# A temperature window with two edges

In a two-dimensional electron gas, the screening of charged impurities weakens sharply beyond twice the Fermi wave number. Heat rounds this edge, and the resistivity rises linearly with temperature $T$, provided that $k_BT\ll E_F$, the Fermi energy. The black line marks this ceiling for an idealized indium selenide channel of fixed carrier density, modelled with Born scattering and Hartree screening.

Collisions round the edge too, which sets a floor: the orange line, $\hbar/\tau_q$, where $1/\tau_q$ counts all scattering. The dashed line uses the transport rate $1/\tau$, which discounts small deflections and so places the floor too low. Both rates grow in proportion to the impurity density $n_i$.

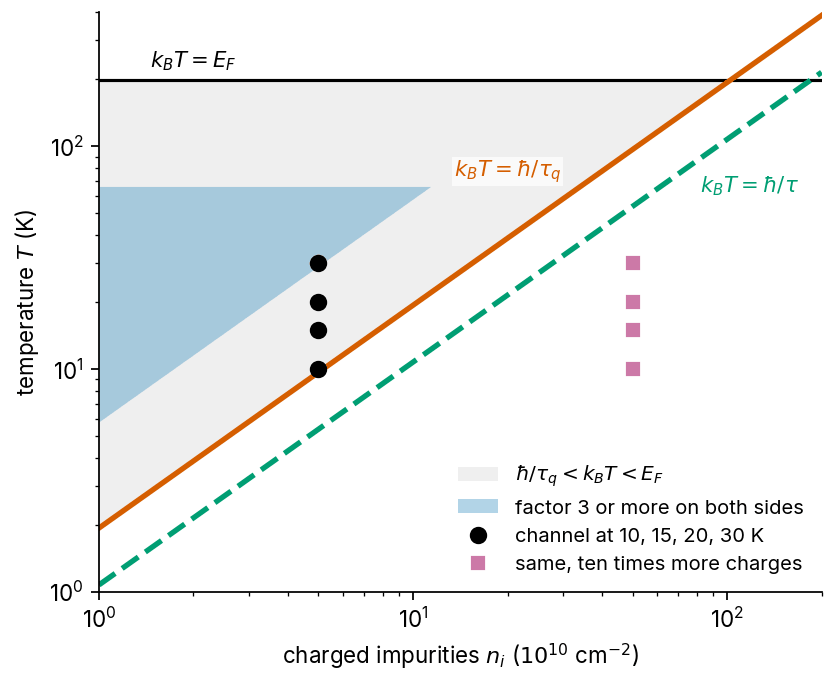

## The price of "much less than"

The grey region ends where floor meets ceiling. Asking for a factor 3 at each edge requires a ceiling at least $3\times3=9$ times the floor. The blue region must therefore end at one ninth of the density where the grey one ends; compare their right-hand tips.

Now follow the black circles upward to see which temperature earns this margin. Above the pink squares, the grey strip spans only a factor of about two, so no temperature will do. That sample needs fewer charges.